# How telegraph noise grows with the time between two reads

Read a memory cell twice, and its threshold voltage can differ because oxide traps have captured or released electrons in between. The problems below derive the variance of that difference. Cover each solution until you have written down your own answer.

**Conventions and premises**

- Filling a trap raises the threshold voltage by an amplitude $a>0$, and emptying it restores the old value. Shifts of several traps add.
- Traps act independently. Each has constant capture and emission rates, during and between reads, and its occupancy is stationary.
- The mean capture time of an empty trap is $\tau_c$, and the mean emission time of a filled trap is $\tau_e$. The symbol $\tau$ denotes the relaxation time, $1/\tau = 1/\tau_c + 1/\tau_e$.
- All traps share the same filling probability $p$, with $0<p<1$.
- Each read samples the threshold voltage at one instant. The difference of two reads is $D = V_T(t_1+t) - V_T(t_1)$, and its variance $V(t)$ is taken over cells and over starting times $t_1$.

## Problem 1. One trap, two reads

A trap has amplitude $a$, relaxation time $\tau$ and filling probability $p$. Find the mean and the variance of $D$.

**Predict first.** What should the variance be at $t=0$? What should it be when the second read has forgotten the first?

**Solution.** Let $f(t)$ be the probability that the trap is filled. Capture raises it and emission lowers it:

$$\frac{df}{dt} = \frac{1-f}{\tau_c} - \frac{f}{\tau_e} = \frac{1}{\tau_c} - \frac{f}{\tau} = \frac{p-f}{\tau}, \qquad p = \frac{\tau}{\tau_c}.$$

The solution is $f(t) = p + [f(0)-p]\,e^{-t/\tau}$. Two starting states matter:

- A trap filled at the first read is empty at the second with probability $(1-p)(1-e^{-t/\tau})$.
- A trap empty at the first read is filled at the second with probability $p(1-e^{-t/\tau})$.

Multiply each by the probability of its starting state. Both products are

$$p(1-p)\left(1-e^{-t/\tau}\right).$$

So $D=-a$ and $D=+a$ are equally probable, and the mean of $D$ is zero. The variance is the mean square,

$$\langle D^2\rangle = 2a^2p(1-p)\left(1-e^{-t/\tau}\right).$$

It vanishes at $t=0$. For $t\gg\tau$ it tends to $2a^2p(1-p)$, which is twice the variance of a single read, as it must be for two independent reads.

## Problem 2. Amplitudes that vary from trap to trap

Now let $a$ follow an exponential distribution with mean $L$, independent of $\tau$ and of the trap's state. Average the result of Problem 1 over $a$.

**Predict first.** Will you replace $a^2$ by $L^2$, or by something larger?

**Solution.** The variance contains $a^2$, so the quantity needed is the mean square:

$$\langle a^2\rangle = \int_0^\infty a^2\,\frac{e^{-a/L}}{L}\,da = 2L^2 .$$

This is twice the square of the mean. Hence a trap of relaxation time $\tau$ contributes, on average,

$$v(t,\tau) = 4L^2p(1-p)\left(1-e^{-t/\tau}\right).$$

The factor of four has two sources. One factor of two comes from the two directions of switching, and the other from the spread of the amplitudes.

## Problem 3. Many traps, spread over time scales

A cell contains on average $n\,d(\ln\tau)$ traps in each interval $d(\ln\tau)$, with constant $n$ for $\tau_{\min}<\tau<\tau_{\max}$ and none outside. The number of traps may vary from cell to cell. Write $V(t)$ as an integral.

**Predict first.** Does the cell-to-cell variation of the trap number add a term of its own?

**Solution.** Fix the traps of one cell. Their contributions to $D$ are independent and each has zero mean, so the cross terms in $\langle D^2\rangle$ vanish and the variances add.

Next average over cells. The mean of $D$ is zero for every set of traps, so the variation of the trap number moves no mean and adds no separate term. What remains is the average number of traps times the contribution of each:

$$V(t) = \int_{\tau_{\min}}^{\tau_{\max}} v(t,\tau)\,n\,\frac{d\tau}{\tau} = K\,G(t),$$

with

$$K = 4nL^2p(1-p), \qquad G(t) = \int_{\tau_{\min}}^{\tau_{\max}}\left(1-e^{-t/\tau}\right)\frac{d\tau}{\tau}.$$

The amplitude and occupancy statistics sit in $K$. The time dependence sits in the pure number $G$.

## Problem 4. From the integral to the logarithm

Evaluate $G(t)$ for $\tau_{\min}\ll t\ll\tau_{\max}$, including the constant beside the logarithm, and bound the error.

**Predict first.** Suppose each trap with $\tau<t$ counted fully and each slower trap not at all. What would $G$ be? The calculation will correct this guess by a constant.

**Solution.** The guess gives $\ln(t/\tau_{\min})$. For the full integral substitute $u=t/\tau$, so that $d\tau/\tau=-du/u$. With $x=t/\tau_{\min}$ and $y=t/\tau_{\max}$,

$$G = \int_y^x\frac{1-e^{-u}}{u}\,du = \int_0^x\frac{1-e^{-u}}{u}\,du - \int_0^y\frac{1-e^{-u}}{u}\,du .$$

Integrate the first part by parts. The boundary term at $u=0$ vanishes because $(1-e^{-u})\ln u\to0$:

$$\int_0^x\frac{1-e^{-u}}{u}\,du = (1-e^{-x})\ln x - \int_0^x e^{-u}\ln u\,du .$$

Two facts finish the job. The integral over the whole half-line is $\int_0^\infty e^{-u}\ln u\,du=\Gamma'(1)=-\gamma$, where $\gamma$ is Euler's constant, about 0.577. The tail, again by parts, is

$$\int_x^\infty e^{-u}\ln u\,du = e^{-x}\ln x + E_1(x), \qquad E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .$$

The terms $e^{-x}\ln x$ cancel, leaving

$$G = \ln x+\gamma+E_1(x)-\int_0^y\frac{1-e^{-u}}{u}\,du .$$

Now bound the last two terms. In $E_1$ the factor $1/u$ is at most $1/x$, so $0<E_1(x)<e^{-x}/x$. For $u>0$ one has $0<1-e^{-u}<u$, so the final integral lies between 0 and $y$. Therefore

$$-\frac{t}{\tau_{\max}} < G-\left[\ln\frac{t}{\tau_{\min}}+\gamma\right] < \frac{\tau_{\min}}{t}\,e^{-t/\tau_{\min}} .$$

Both bounds tend to zero under the stated condition, and the result is

$$\boxed{V(t)\simeq4nL^2p(1-p)\left[\ln\frac{t}{\tau_{\min}}+\gamma\right],\qquad \tau_{\min}\ll t\ll\tau_{\max}.}$$

Since $\gamma=\ln e^\gamma$, the sharp-cutoff guess becomes right if the cutoff is moved from $\tau=t$ to $\tau=e^\gamma t$.

**A check on the meaning of $\tau$.** Suppose someone quotes the shortest mean capture time $\tau_{c,\min}$ instead of $\tau_{\min}$. From Problem 1, $\tau_{\min}=p\,\tau_{c,\min}$. The bracket then reads $\ln(t/\tau_{c,\min})+\ln(1/p)+\gamma$.

## Problem 5. Which traps make the noise grow?

Find the slope $dV/d(\ln t)$ and identify the traps responsible for it. Then find $V(t)$ outside the logarithmic range.

**Predict first.** At separation $t$, do the fastest traps still add to the growth?

**Solution.** Differentiate under the integral:

$$\frac{dV}{d\ln t} = K\int_{\tau_{\min}}^{\tau_{\max}}\frac{t}{\tau}\,e^{-t/\tau}\,\frac{d\tau}{\tau} = K\left(e^{-t/\tau_{\max}}-e^{-t/\tau_{\min}}\right).$$

Per unit $\ln\tau$ the weight is $ue^{-u}$ with $u=t/\tau$. Its maximum is at $u=1$, so the growth comes chiefly from traps with $\tau$ near $t$. Much faster traps have already reached their full contribution, and much slower ones have barely begun to switch.

Inside the range $\tau_{\min}\ll t\ll\tau_{\max}$ the slope is $K$. Each tenfold increase of $t$ therefore adds the same variance, $K\ln10$.

Outside the range there are two limits:

- For $t\ll\tau_{\min}$, use $1-e^{-t/\tau}\simeq t/\tau$. Then $V\simeq Kt\,(1/\tau_{\min}-1/\tau_{\max})$, a linear rise.
- For $t\gg\tau_{\max}$, the exponential vanishes for every trap. Then $V\to K\ln(\tau_{\max}/\tau_{\min})$, a plateau.

The logarithm connects the linear rise to the plateau.

The plot below shows $V/K=G$ against $t/\tau_{\min}$ for an assumed ratio $\tau_{\max}/\tau_{\min}$ = 1 × 10⁹, together with the logarithmic approximation of Problem 4. Well between the two marked times the curves coincide. Towards short times the approximation falls below the full result and turns negative, and beyond $\tau_{\max}$ it keeps rising while the full result stays on its plateau.

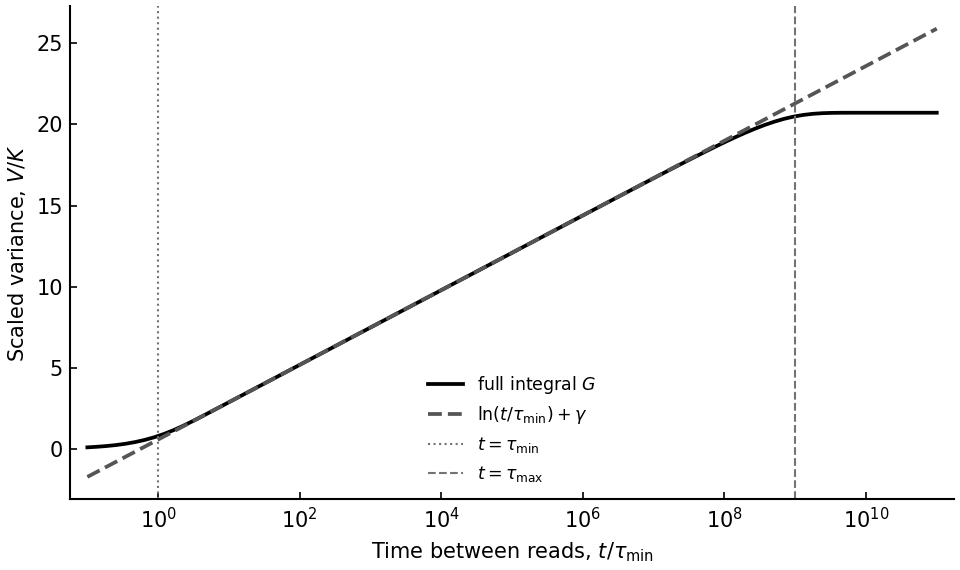

## Problem 6. Repeated reads of a NOR array

Cells of a NOR array are read repeatedly, with 10 µs from one read to the next. Consider a model array with these assumed parameters: $n$ = 0.2 traps per unit $\ln\tau$, $L$ = 10 mV, $p$ = 0.3, $\tau_{\min}$ = 0.1 µs and $\tau_{\max}$ = 100 s.

(a) Find the rms difference between reads that lie 1, 10, 100 and 10000 spacings apart.

(b) How many spacings apart must two reads be for the variance to reach at least twice its value for neighbouring reads?

**Predict first.** Will the rms difference itself rise by equal steps per decade, or will its square?

**Solution (a).** The prefactor is $K=4nL^2p(1-p)$ = 16.8 mV². Reads $m$ spacings apart have $t=mt_0$, where $t_0$ is the read spacing. The boxed result gives:

| Spacings $m$ | $t$ (ms) | $\ln(t/\tau_{\min})+\gamma$ | $V$ (mV²) | rms difference (mV) |
|---|---|---|---|---|
| 1 | 0.0100 | 5.18 | 87.1 | 9.33 |
| 10 | 0.100 | 7.48 | 126 | 11.2 |
| 100 | 1 | 9.79 | 164 | 12.8 |
| 10000 | 100 | 14.4 | 242 | 15.5 |

The variance rises by $K\ln10$ = 38.7 mV² per decade. Its square root rises by steps that shrink.

The bounds of Problem 4 show what the approximation costs. In all four rows the error of the bracket, relative to the bracket, is below 6.95 × 10⁻⁵.

**Solution (b).** Set $V(mt_0)$ equal to twice $V(t_0)$ and cancel $K$:

$$\ln m+\ln\frac{t_0}{\tau_{\min}}+\gamma = 2\left[\ln\frac{t_0}{\tau_{\min}}+\gamma\right] \quad\Rightarrow\quad m=e^\gamma\,\frac{t_0}{\tau_{\min}} .$$

This equals 178.1, so the smallest whole separation is 179 spacings. The trap density and the amplitude have dropped out. The doubling separation depends on the read spacing and the fastest relaxation time.

## Problem 7. Reading the model backwards

In a second model array with the same read spacing, made-up readings give an rms difference of 8 mV for neighbouring reads and 10 mV for reads 100 spacings apart. Assume that both separations lie in the logarithmic range and that the readings contain trap noise alone. Find $K$ and $\tau_{\min}$.

**Predict first.** Which of the two unknowns disappears when you subtract the variances?

**Solution.** Subtraction removes $\tau_{\min}$ and $\gamma$. With $V_1$ and $V_m$ the squares of the two readings,

$$K=\frac{V_m-V_1}{\ln m}, \qquad \tau_{\min}=t_0\exp\left(\gamma-\frac{V_1}{K}\right).$$

The readings give $K$ = 7.82 mV² and $\tau_{\min}$ = 4.96 ns. This is far below the read spacing, which agrees with the lower half of the assumed range. The upper half, $t\ll\tau_{\max}$, remains a premise.

The readings fix the product $nL^2p(1-p)=K/4$, here 1.95 mV², but not its separate factors. Many weak traps and few strong ones can give the same curve.

**One last prediction.** Suppose the read circuit adds its own noise of variance $\sigma_w^2$, independent from read to read and of the traps. Which result is spoiled?

Each difference gains the same variance $2\sigma_w^2$. The subtraction cancels it, so $K$ survives. The inferred $\tau_{\min}$, however, is multiplied by $e^{-2\sigma_w^2/K}$ and comes out too short. The slope of $V$ against $\ln t$ measures the traps, while the offset also contains the circuit.